\section*{Ageing guard band of a ten-stage nanosheet path}

\textbf{Problem.} A model logic path has $N=10$ equal stages. One ageing transistor sets the delay of each stage,
\begin{equation}
t=\frac{KV}{(V-V_T)^a},
\end{equation}
where $V_T$ is the threshold magnitude and ageing raises it at fixed $K$, $V$ and $a$. The supply is $V=0.7$ V; the fresh threshold $V_T=0.25$ V and the exponent $a=1.3$ are assumed. Each transistor collects a Poisson number of traps. Each trap adds an independent, exponentially distributed step of mean $h=4$ mV, and the mean total shift is $m=25$ mV. All transistors age independently.

A chip has $M=100$ such paths with no shared transistors, and it fails if any path exceeds its guard band. Find the relative delay guard band $G$ for a chip failure probability $e=0.01$. Keep the delay to first order in the shifts and treat the path delay as normally distributed.

\textbf{Solution.}

\textit{Step 1: from shift to delay.} Predict first: does a given shift cost more at high or at low overdrive $V-V_T$? Differentiating $\ln t$ with respect to $V_T$ gives $a/(V-V_T)$, so low overdrive costs more. With equal fresh delays, the path's relative slowdown is
\begin{equation}
\frac{\Delta t_{\rm path}}{t_{\rm path}}=\frac{a}{V-V_T}\,\bar S,\qquad \bar S=\frac1N\sum_{i=1}^{N}\Delta V_{T,i}.
\end{equation}

\textit{Step 2: variance of one shift.} Pause: is it $hm$, or more? For $k$ traps the shift has mean $kh$ and variance $kh^2$. The Poisson number $k$ has mean and variance $m/h$. The law of total variance adds both sources:
\begin{equation}
\operatorname{Var}(\Delta V_T)=\frac mh h^2+\frac mh h^2=2hm.
\end{equation}
Random step size and random trap number contribute equally.

\textit{Step 3: average over stages.} What does averaging do to the mean and to the spread? The mean stays $m$, while independence divides the variance by $N$:
\begin{equation}
\sigma=\sqrt{\frac{2hm}{N}}=4.47\ \mathrm{mV}.
\end{equation}

\textit{Step 4: from chip to path.} Should each path meet a stricter target than the chip? All $M$ paths must pass, so $\Phi(z)^M=1-e$, where $\Phi$ is the standard normal distribution function. Hence
\begin{equation}
z=\Phi^{-1}\!\left[(1-e)^{1/M}\right]=3.72.
\end{equation}

\textit{Step 5: assemble.} Write the guard band yourself before reading on. The path quantile of $\bar S$ is $m+z\sigma$, so
\begin{equation}
G=\frac{a}{V-V_T}\left[m+z\sqrt{\frac{2hm}{N}}\right].
\end{equation}
With units,
\begin{equation}
G=(2.89\ \mathrm{V^{-1}})(41.6\ \mathrm{mV})=12.0\,\%.
\end{equation}

\textit{Step 6: test the normal premise.} Will the skewed trap statistics meet the same target? Let $\Lambda=Nm/h$ be the mean trap number of the path and $w=\bar S/m$. Summing the gamma densities for $k\ge1$ traps with Poisson weights gives
\begin{equation}
p(w)=\frac{\Lambda}{\sqrt w}\,e^{-\Lambda(1+w)}I_1(2\Lambda\sqrt w),\qquad w>0,
\end{equation}
where $I_1$ is the modified Bessel function. Integrating $p$ above $w=1+z\sigma/m$ gives the path failure probability $q$, and the chip failure probability is $1-(1-q)^M=4.96\,\%$. This exceeds the target of $1\,\%$.

The plot below shows the chip failure probability against the guard band for both statistics, with $N=10$, $M=100$, $h=4$ mV, $m=25$ mV, $V=0.7$ V, $V_T=0.25$ V and $a=1.3$ held fixed. The full curve lies above the normal one and falls more slowly, so it reaches the target only at a guard band larger than $G$.

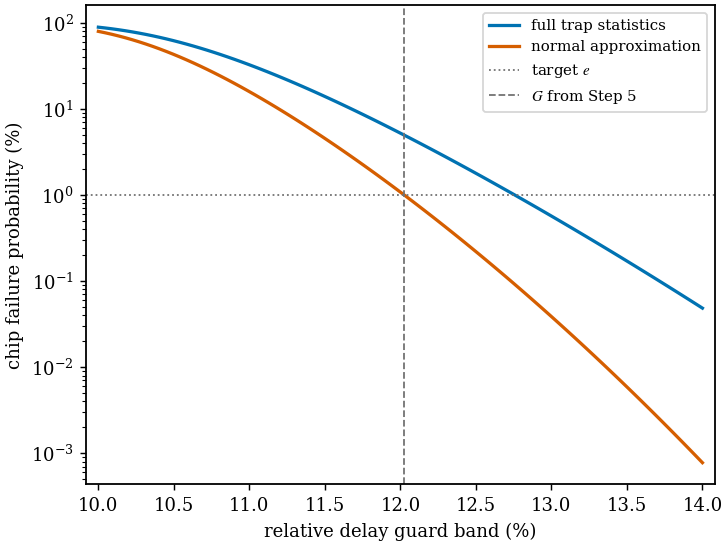

\textbf{Answer.} The normal approximation gives $G=12.0\,\%$. Under the full trap statistics, the stated target requires a larger band.